# Office hours: why an inversion layer with $Q\gg Q_d$ has half the capacitance per charge

**Lecturer:** Conventions first. The silicon fills $x>0$, and the gate insulator lies at $x<0$. The body is p-type, and the potential $\phi$ is zero in its neutral interior. A positive gate bends the bands so that electrons collect at $x=0$, where $\phi=\phi_s$. The elementary charge $q$ is positive. $Q$ is the magnitude of the mobile electron charge per area, and $Q_d$ is the magnitude of the acceptor charge per area in the depletion region. The field $E=-d\phi/dx$ is positive when it points into the silicon, and $\varepsilon$ is the absolute permittivity of silicon.

**Student:** And capacitance means $Q/\phi_s$?

**Lecturer:** No, it means the differential quantity $C_s=dQ/d\phi_s$ per area, taken at fixed $Q_d$. It describes how the layer answers a small change of surface potential.

## Problem 1. From surface density to charge

*Electrons in equilibrium obey $n=n_b\,e^{q\phi/kT}$, where $n_b$ is their density in the neutral body. The acceptor charge lies deeper than the electron layer, and holes in the layer are left out. At the deep edge of the layer $n$ has dropped to zero. Find the relation between $Q$, $Q_d$ and the surface density $n_s$.*

### Solution

**Lecturer:** Inside the layer the charge density is $-qn$, so Gauss's law reads

$$\frac{dE}{dx}=-\frac{qn}{\varepsilon}.$$

The Boltzmann law gives the slope of the density:

$$kT\,\frac{dn}{dx}=qn\,\frac{d\phi}{dx}=-qnE.$$

Replace $-qn$ by $\varepsilon\,dE/dx$:

$$kT\,\frac{dn}{dx}=\varepsilon E\,\frac{dE}{dx}
\quad\Longrightarrow\quad
kT\,n-\frac{\varepsilon E^2}{2}=\text{constant}.$$

**Student:** What fixes the constant? The field doesn't vanish at the deep edge.

**Lecturer:** The field lines that pass the layer end on acceptors, so there $E=Q_d/\varepsilon$ and $n=0$. At the surface the field must supply both charges, so $E=(Q+Q_d)/\varepsilon$. Equating the constant at the two places gives

$$kT\,n_s=\frac{(Q+Q_d)^2-Q_d^2}{2\varepsilon},$$

$$\boxed{\,Q\,(Q+2Q_d)=2\varepsilon kT\,n_s\,}$$

**Student:** Where did the doping go?

**Lecturer:** Into $Q_d$ and $n_b$. Once $n_s$ and $Q_d$ are given, the relation needs nothing else about the body.

## Problem 2. The factor of two

*Use the relation of Problem 1 with $Q_d$ held fixed. Find $C_s$ for any ratio $Q/Q_d$, then take $Q\gg Q_d$.*

### Solution

**Student:** I object before you start. The surface density goes as $e^{q\phi_s/kT}$. Shouldn't the charge do the same, so that $C_s=qQ/kT$?

**Lecturer:** That would follow if the layer kept its thickness. Let us differentiate and see when it does. From $n_s=n_b\,e^{q\phi_s/kT}$ we have $dn_s/d\phi_s=qn_s/kT$. Differentiating the boxed relation gives

$$2(Q+Q_d)\,\frac{dQ}{d\phi_s}=\frac{q}{kT}\,2\varepsilon kT\,n_s=\frac{q}{kT}\,Q\,(Q+2Q_d).$$

Therefore

$$C_s=\frac{qQ}{2kT}\;\frac{Q+2Q_d}{Q+Q_d}.$$

**Student:** If $Q\ll Q_d$, the last fraction tends to 2. That is my answer.

**Lecturer:** Yes. In that limit the field in the layer is set by the acceptors, and Problem 1 reduces to $Q=\varepsilon kT\,n_s/Q_d$. The charge is proportional to $n_s$, and the effective thickness $Q/(qn_s)=\varepsilon kT/(qQ_d)$ stays put.

**Student:** And in the other limit?

**Lecturer:** For $Q\gg Q_d$ the fraction tends to 1, and Problem 1 reduces to $Q^2=2\varepsilon kT\,n_s$. Then

$$Q\propto e^{q\phi_s/2kT},\qquad \boxed{\,C_s=\frac{qQ}{2kT}\,}$$

Now the electrons make their own confining field. When $n_s$ rises, that field rises too, and $Q/(qn_s)$ shrinks as $n_s^{-1/2}$. A density that grows as $e^{q\phi_s/kT}$ times a thickness that shrinks as $e^{-q\phi_s/2kT}$ leaves the halved exponent.

$Q/Q_d$ runs along the horizontal axis of the plot, and the curve is the general $C_s$ in units of your $qQ/kT$, with $Q_d$ held fixed in the derivative. It falls smoothly from 1, where the acceptors set the field, towards 1/2, where the electrons do, and passes the midpoint 3/4 at $Q=Q_d$.

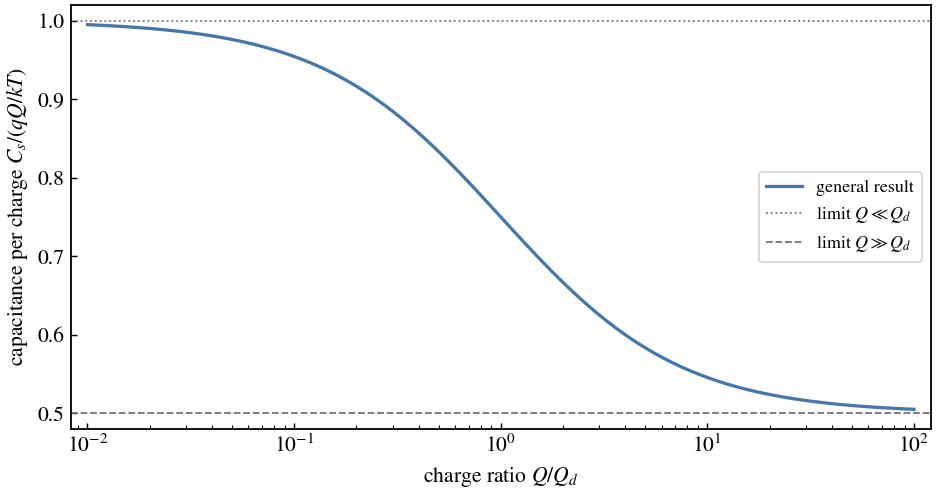

**Student:** Suppose $Q_d$ is small but not zero. Which charge belongs in the formula, the mobile one or the total one?

**Lecturer:** Write $Q_t=Q+Q_d$. Since $Q(Q+2Q_d)=Q_t^2-Q_d^2$, the general result is also

$$C_s=\frac{q}{2kT}\left(Q_t-\frac{Q_d^2}{Q_t}\right).$$

With the total charge in the limiting formula, the relative error is of second order in $Q_d/Q_t$. With the mobile charge, it is of first order in $Q_d/Q$. Both forms share the same limit.

## Problem 3. The distance hidden in the capacitance

*Set $Q_d=0$. Find the density profile, and identify the length $\lambda$ for which $C_s=\varepsilon/\lambda$.*

### Solution

**Lecturer:** With $Q_d=0$ the first integral is $kT\,n=\varepsilon E^2/2$. Gauss's law becomes an equation for the field alone:

$$\frac{dE}{dx}=-\frac{q}{2kT}\,E^2.$$

Its solution with $E(0)=Q/\varepsilon$ is

$$E(x)=\frac{Q/\varepsilon}{1+x/\lambda},\qquad \lambda=\frac{2\varepsilon kT}{qQ}.$$

Since $n\propto E^2$,

$$n(x)=\frac{n_s}{(1+x/\lambda)^2},\qquad Q=qn_s\lambda.$$

Comparison with Problem 2 gives $C_s=\varepsilon/\lambda$.

**Student:** So $\lambda$ is the mean distance of the electrons from the surface.

**Lecturer:** Test that. Up to a depth $X$, the first moment of the profile divided by the whole charge is

$$\frac{1}{n_s\lambda}\int_0^X x\,n\,dx=\lambda\left[\ln\!\left(1+\frac{X}{\lambda}\right)-\frac{X}{X+\lambda}\right].$$

It grows without bound as $X\to\infty$. The mean distance of this profile doesn't exist.

**Student:** Then how can the capacitance be finite?

**Lecturer:** A differential capacitance asks where the *added* charge goes. Put $\lambda=a/Q$ with $a=2\varepsilon kT/q$. The charge density has the magnitude

$$qn=\frac{a}{(\lambda+x)^2}.$$

Its change per added charge is

$$\frac{\partial(qn)}{\partial Q}=\frac{2\lambda^2}{(\lambda+x)^3}.$$

This function integrates to 1, and its mean distance is

$$\int_0^\infty x\,\frac{2\lambda^2}{(\lambda+x)^3}\,dx=\lambda.$$

So $\lambda$ is the mean depth of the added charge. It is also the depth that contains half of the charge already present, because

$$\int_0^\lambda n\,dx=\frac{n_s\lambda}{2}.$$

## Problem 4. What non-degenerate means here

*Replace the Boltzmann law by Fermi–Dirac statistics for a parabolic band with effective density of states $N_c$. Keep $Q_d=0$ and the local classical treatment of position. Find the first correction to $C_s$ at given $Q$.*

### Solution

**Student:** Can't I just put the corrected density into the old formula?

**Lecturer:** The old formula contains $Q$ and no density, so we must redo the first integral. Let $\eta$ be the chemical potential minus the local conduction-band edge, divided by $kT$. Then $d\eta=q\,d\phi/kT$ and

$$n=N_c\,\mathcal F_{1/2}(\eta).$$

The integrals $\mathcal F_j$ are normalised so that $\mathcal F_j\to e^\eta$ for $\eta\to-\infty$, and they obey $d\mathcal F_{3/2}/d\eta=\mathcal F_{1/2}$. Gauss's law multiplied by $E$ gives $\varepsilon E\,dE=qn\,d\phi$. Integrating from the deep edge, where $\eta\to-\infty$, to the surface yields

$$Q^2=2\varepsilon kT\,N_c\,\mathcal F_{3/2}(\eta_s).$$

Differentiate with respect to $\phi_s$ and divide by $2Q$:

$$C_s=\frac{q\varepsilon N_c\,\mathcal F_{1/2}(\eta_s)}{Q}=\frac{qQ}{2kT}\;\frac{\mathcal F_{1/2}(\eta_s)}{\mathcal F_{3/2}(\eta_s)}.$$

**Student:** Does the ratio push the capacitance up or down?

**Lecturer:** Expand with $z=e^{\eta_s}$:

$$\mathcal F_{1/2}=z-\frac{z^2}{2^{3/2}}+\dots,\qquad \mathcal F_{3/2}=z-\frac{z^2}{2^{5/2}}+\dots$$

The ratio is $1-z/(4\sqrt2)+\dots$. To first order $z$ equals

$$y=\frac{Q^2}{2\varepsilon kT\,N_c},$$

which is the Boltzmann surface density in units of $N_c$. Hence

$$C_s\simeq\frac{qQ}{2kT}\left(1-\frac{y}{4\sqrt2}\right).$$

At given charge, the first degeneracy correction lowers the capacitance. The condition for the Boltzmann limit is $y\ll1$.

## Problem 5. A silicon power MOSFET channel at 450 K

*A model channel carries a mobile charge of 50 nC/cm². Its depletion charge is assumed to be 5.0 nC/cm², and its gate oxide has an assumed capacitance of 70 nF/cm². Source, drain and body are at the same potential. Find $C_s$, $\lambda$ and the loss of gate capacitance, and check the premises.*

### Solution

**Lecturer:** For the permittivity we take the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute, 300 K). Its use at 450 K is an assumption of the model. The thermal voltage is $kT/q$ = 38.8 mV, so

$$C_s=\frac{Q}{2\,(kT/q)}$$

gives **645 nF/cm²**. The permittivity has not entered yet.

**Student:** It must enter somewhere. The layer is made of silicon.

**Lecturer:** It enters the length. With $\lambda=\varepsilon/C_s$ we get $\lambda$ = 16.1 nm, and the surface density is

$$n_s=\frac{Q}{q\lambda},$$

which is 1.94 × 10¹⁷ cm⁻³. A larger permittivity would thicken the layer in proportion and leave $\varepsilon/\lambda$ unchanged at the same $Q$.

**Student:** The mobile charge is 10 times the depletion charge. Is that "far exceeds"?

**Lecturer:** Problem 2 answers with a number. The factor $(Q+2Q_d)/(Q+Q_d)$ is 1.09, so the capacitance at fixed $Q_d$ becomes 703 nF/cm². The limiting formula with the mobile charge lies 8.3 % below this value. With the total charge $Q_t$ in its place, it lies 0.83 % above.

**Student:** And degeneracy?

**Lecturer:** Take an assumed $N_c$ of 5.0 × 10¹⁹ cm⁻³ for the hot channel. Then $y$ = 0.0039, and Problem 4 lowers $C_s$ by 0.069 %. This correction is smaller than the one from the depletion charge. Each of the two was derived with the other switched off.

**Student:** You also called the layer classical. Electrons in a layer this thin have wavelengths.

**Lecturer:** A local classical density presupposes that $n$ varies little over the thermal wavelength

$$\lambda_T=\frac{h}{\sqrt{2\pi m kT}}.$$

For an assumed mass $m$ of 0.9 electron masses, $\lambda_T$ is 3.70 nm. At the surface the profile of Problem 3 has the scale length $n/|dn/dx|=\lambda/2$, which is 8.03 nm. The ratio of the two lengths is 2.2. The scale length is the larger one, but the separation is modest. The classical treatment therefore remains a premise of the model, and the capacitance found here is the classical model's value.

**Student:** Now the gate. Does the layer matter behind a thick oxide?

**Lecturer:** Let the flat-band voltage $V_{FB}$ be constant, let the gate be an ideal metal, and leave out interface traps. The gate voltage is then

$$V_G=V_{FB}+\phi_s+\frac{Q+Q_d}{C_{ox}}.$$

At fixed $Q_d$, differentiation with respect to $Q$ gives the series rule

$$\frac{1}{C_g}=\frac{1}{C_{ox}}+\frac{1}{C_s},\qquad C_g=\frac{dQ}{dV_G}.$$

The fraction lost relative to the oxide alone is

$$1-\frac{C_g}{C_{ox}}=\frac{C_{ox}}{C_{ox}+C_s}.$$

In the Boltzmann limit this loss is 9.79 %. With the depletion factor included it is 9.05 %.

**Student:** Would more gate drive remove it?

**Lecturer:** Within the Boltzmann limit $C_s$ grows in proportion to $Q$, so the fraction lost falls as the layer fills. Heating works the other way: at fixed $Q$ the capacitance $C_s$ falls as $1/T$, and the loss grows.

**Student:** How much surface potential does a tenfold charge cost at this temperature?

**Lecturer:** In the limit $Q\gg Q_d$, integrating $dQ/Q=q\,d\phi_s/(2kT)$ gives

$$\Delta\phi_s=\frac{2kT}{q}\ln 10,$$

which is 179 mV. In the opposite limit $Q\ll Q_d$ the same tenfold rise costs half as much, 89.3 mV. The factor of two you objected to is the difference between electrons held by the acceptors' field and electrons held by their own.